EMITTER CURRENT CROWDING: SOLUTION KEY

Conventions and premises for all problems

An npn transistor has a rectangular emitter. The base layer beneath it is a strip of width W and length L with constant sheet resistance Rsh. The coordinate x runs across the width, from the contacted edge x = 0 to the far edge x = W. Nothing varies along L.

I(x) is the lateral base current through the cross-section at x, positive toward larger x. The contact supplies I(0) = IB > 0, and no lateral current passes the far edge, so I(W) = 0. The emitter is an equipotential, and v(x) is the local base potential minus the emitter potential. Resistance between the base terminal and x = 0 is outside the strip and is left out.

The state is steady and the temperature T is uniform. With VT = kT/q, the base current density crossing the junction is jB = js exp(v/VT), where js is a constant. This form is the forward-bias diode law with ideality factor 1 and without its −1 term. The current gain β is the same at every point, so the emitter current density is jE = (β + 1) jB. A prime denotes d/dx.

PROBLEM 1. The equation for the lateral current

Derive a differential equation that contains I(x) and its derivatives, but neither v nor jB.

Solution

A slice of width dx has lateral resistance Rsh dx/L. The current I flows toward larger x, so the potential falls in that direction:

v' = −Rsh I/L.

The same slice loses the current jB L dx through the junction:

I' = −L jB.

Differentiating the diode law gives jB' = jB v'/VT. Therefore

I'' = −L jB' = −L jB v'/VT = I' v'/VT.

Inserting v' gives

I'' = −[Rsh/(L VT)] I I'.

The constant js has dropped out. It returns when the terminal voltage is needed, in Problem 5.

PROBLEM 2. Integration

Solve the equation of Problem 1 with I(W) = 0.

Solution

Since I I' is the derivative of I²/2, one integration gives

I' + Rsh I²/(2 L VT) = constant.

At x = W the current vanishes, so the constant equals I'(W) = −L jB(W), which is negative. Define a > 0 by

a² = 2 L² VT jB(W)/Rsh.

Then

I' = −[Rsh/(2 L VT)] (I² + a²).

Separate the variables and integrate from x to W, where I falls from I(x) to 0:

(1/a) arctan(I(x)/a) = Rsh (W − x)/(2 L VT).

With the dimensionless number

z = a Rsh W/(2 L VT)

the solution is

I(x) = a tan[z(1 − x/W)],  a = 2 L VT z/(Rsh W).

At x = 0 the arctangent equals z. The arctangent of a finite positive number lies between 0 and π/2, hence 0 < z < π/2.

PROBLEM 3. The condition that fixes z

Express z through the base current IB, and show that each IB > 0 belongs to one value of z.

Solution

Setting x = 0 gives IB = a tan z. Inserting a gives

z tan z = u,  u = IB Rsh W/(2 L VT).

The number u compares the voltage IB Rsh W/L, which the full base current would drop across the whole strip, with 2 VT.

The derivative of the left side is

d(z tan z)/dz = tan z + z/cos² z,

which is positive for 0 < z < π/2. The left side rises from 0 at z = 0 without bound as z → π/2. It therefore takes each positive value u once, and z grows with IB.

PROBLEM 4. Density profile and crowding ratio

(a) Find jB(x)/jB(0).
(b) Find the ratio f of the mean current density to the density at the contacted edge.
(c) Show that the effective emitting width W f stays below 2 L VT/(IB Rsh), and find its limit at large IB.

Solution

(a) From jB = −I'/L and the current of Problem 2,

jB(x) = Rsh a²/{2 L² VT cos²[z(1 − x/W)]}.

Dividing by the value at x = 0 gives

jB(x)/jB(0) = cos² z/cos²[z(1 − x/W)].

The cosine in the denominator grows with x, so the density falls steadily from the contacted edge to the far edge. There the ratio is cos² z.

(b) All base current leaves through the junction, so the mean density is IB/(W L) = a tan z/(W L). Division by jB(0) gives

f = [a tan z/(W L)] · [2 L² VT cos² z/(Rsh a²)]
  = [2 L VT/(a Rsh W)] sin z cos z.

The first bracket in the last line is 1/z. Hence

f = sin z cos z/z = sin(2z)/(2z).

Because β is constant, jE is proportional to jB, and f is also the ratio of mean to edge emitter current density.

To see how f depends on current, put y = 2z, so that f = sin y/y with 0 < y < π. Its derivative is (y cos y − sin y)/y². The numerator is 0 at y = 0 and has the derivative −y sin y < 0, so it is negative. Thus f falls as z grows, and by Problem 3 it falls as IB grows.

(c) Multiplying f by u = z tan z gives f u = sin² z. Therefore

W f = (W/u) sin² z = [2 L VT/(IB Rsh)] sin² z.

Since sin² z < 1, the stated bound holds. As IB → ∞, z → π/2 and sin² z → 1, so the ratio of W f to 2 L VT/(IB Rsh) tends to 1. In this limit the effective width no longer depends on W: widening the emitter at fixed IB then leaves the edge density unchanged.

PROBLEM 5. Voltage drop and base resistance for a compact model

(a) Find the voltage drop v(0) − v(W).
(b) A compact model replaces the strip by one ideal junction of area W L in series with a resistance rB. Find rB from the condition that the model has the same v(0) at the same IB.
(c) Find the low-current limit r0 of rB, and express u through r0.

Solution

(a) The diode law gives v(0) − v(W) = VT ln[jB(0)/jB(W)]. With Problem 4(a),

v(0) − v(W) = −2 VT ln(cos z).

(b) The total current is IB = W L f jB(0) = W L f js exp[v(0)/VT]. Solving for the voltage,

v(0) = VT ln[IB/(js W L)] + VT ln(1/f).

The first term is the voltage of the ideal junction carrying IB. The second must equal IB rB, so

rB = (VT/IB) ln(1/f) = (VT/IB) ln[2z/sin(2z)].

(c) For small z, sin(2z)/(2z) = 1 − 2z²/3 + O(z⁴), hence ln(1/f) = 2z²/3 + O(z⁴). The condition for z gives IB = [2 L VT/(Rsh W)] [z² + O(z⁴)]. Their combination is

r0 = VT · (2/3) · Rsh W/(2 L VT) = Rsh W/(3 L).

Thus Rsh W/L = 3 r0, and

u = 3 IB r0/(2 VT).

Within these premises, a value of r0 extracted at low current fixes the crowding at any other base current.

PROBLEM 6. The double-contacted emitter as two half-strips

An emitter of full width WE and length L has a base contact along each long edge. Both contacts are at the same potential, and their total current is IB. Find the condition for z, the ratio f, and the resistance rB with its limit r0.

Solution

First, the voltage profile is symmetric about the midline. The slice equations of Problem 1 give v'' = −Rsh I'/L = Rsh jB(v), and jB increases with v. Let d be the difference of two solutions with the same edge voltages. Then d'' = c d with c(x) > 0, and d = 0 at both edges. Multiplying by d and integrating by parts over the width gives

∫ (d'² + c d²) dx = 0,

so d = 0 everywhere. The solution is unique. Its mirror image has the same edge voltages and satisfies the same equation, so it is the same solution.

By symmetry v' = 0 at the midline, and the lateral current vanishes there. Each half is therefore the strip of Problems 1 to 5, with its far edge at the midline. Its width is WE/2 and its contact current is IB/2. Replacing W and IB in the condition of Problem 3 gives

z tan z = (IB/2) Rsh (WE/2)/(2 L VT) = IB Rsh WE/(8 L VT).

Both halves have the same mean density and the same edge density, so f = sin z cos z/z holds for the whole emitter.

Each half has the resistance [VT/(IB/2)] ln(1/f). The two halves act in parallel, which gives

rB = (VT/IB) ln(1/f).

At low current each half contributes Rsh (WE/2)/(3 L), and the parallel connection gives

r0 = Rsh WE/(12 L).

The right side of the condition for z is again 3 IB r0/(2 VT).

PROBLEM 7. Numerical application

A model silicon npn transistor has a double-contacted emitter with WE = 4 µm and L = 20 µm. It operates at T = 300 K with a total base current IB = 100 µA. The assumed base sheet resistance is Rsh = 10000 Ω per square, and the assumed constant gain is β = 100.

(a) Find z and f.
(b) Find the emitter current density at the edge, halfway to the midline, and at the midline.
(c) Find the voltage drop from edge to midline, and compare rB with r0.
(d) One contact is removed and the other carries the full IB. Find the new f and the factor by which the highest density rises.
(e) With both contacts in place, find the largest IB for which f is at least 0.8.

Solution

(a) The thermal voltage is VT = 25.9 mV. The condition for a double contact reads

z tan z = IB Rsh WE/(8 L VT) = 0.967.

Its root between 0 and π/2 is z = 0.850, and

f = sin z cos z/z = 0.583.

(b) The mean emitter current density is

(β + 1) IB/(WE L) = 0.126 mA/µm².

Division by f gives the edge value. The other values follow from the profile of Problem 4(a), with W replaced by WE/2:

Edge, x = 0:  0.216 mA/µm²
Halfway, x = WE/4:  0.114 mA/µm²
Midline, x = WE/2:  0.0943 mA/µm²

(c) The drop from edge to midline is

−2 VT ln(cos z) = 21.5 mV.

This is less than VT, yet it reduces the density at the midline to 0.436 of its edge value, because the density depends exponentially on voltage. The resistances are

r0 = Rsh WE/(12 L) = 167 Ω,
rB = (VT/IB) ln(1/f) = 139 Ω.

At this current rB is smaller than r0.

(d) With one contact the strip width is WE and the contact current is IB. The right side of the condition becomes IB Rsh WE/(2 L VT) = 3.87, four times the earlier value. The root is z = 1.26, and f = 0.234. The mean density is unchanged, so the highest density rises by the ratio of the two values of f, which is 2.50.

(e) By Problem 4(b), f falls as IB grows, so the limit is reached where sin(2z)/(2z) = 0.8. The root is z = 0.566. Solving the condition for the current gives

IB = [8 L VT/(Rsh WE)] z tan z = 37.1 µA.

The operating current of 100 µA exceeds this limit. At fixed IB, Rsh and T, the condition contains the emitter dimensions through WE/L. The model emitter therefore meets the requirement at its operating current if L is raised by at least the factor 2.69, to 53.9 µm, with WE unchanged.

The plot below shows f against IB for the emitter with two contacts and with one, at fixed WE = 4 µm, L = 20 µm, T = 300 K and Rsh = 10000 Ω per square. The curve for two contacts falls to f = 0.8 at IB = 37.1 µA. With one contact the same f is reached at a quarter of that current.

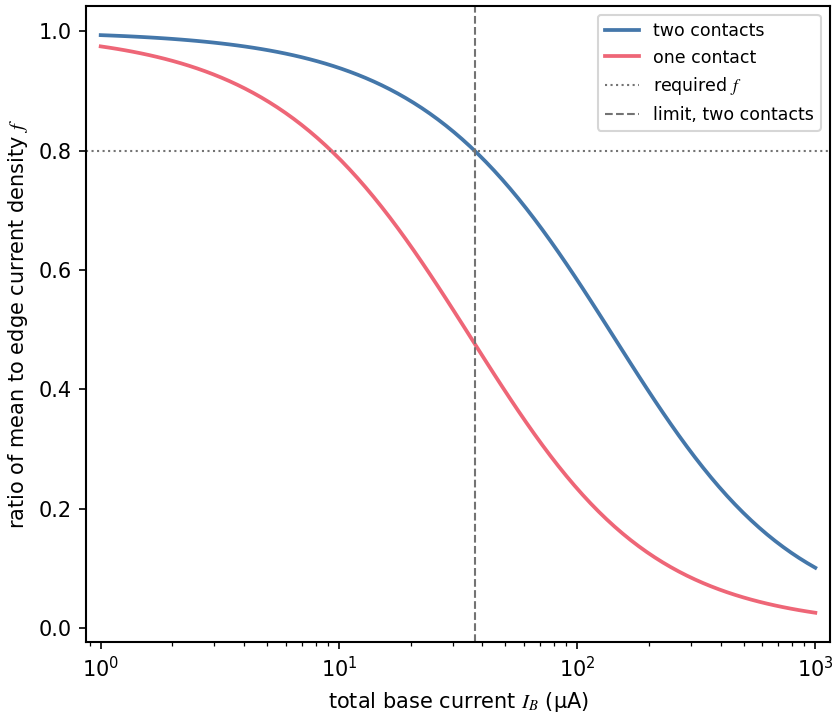

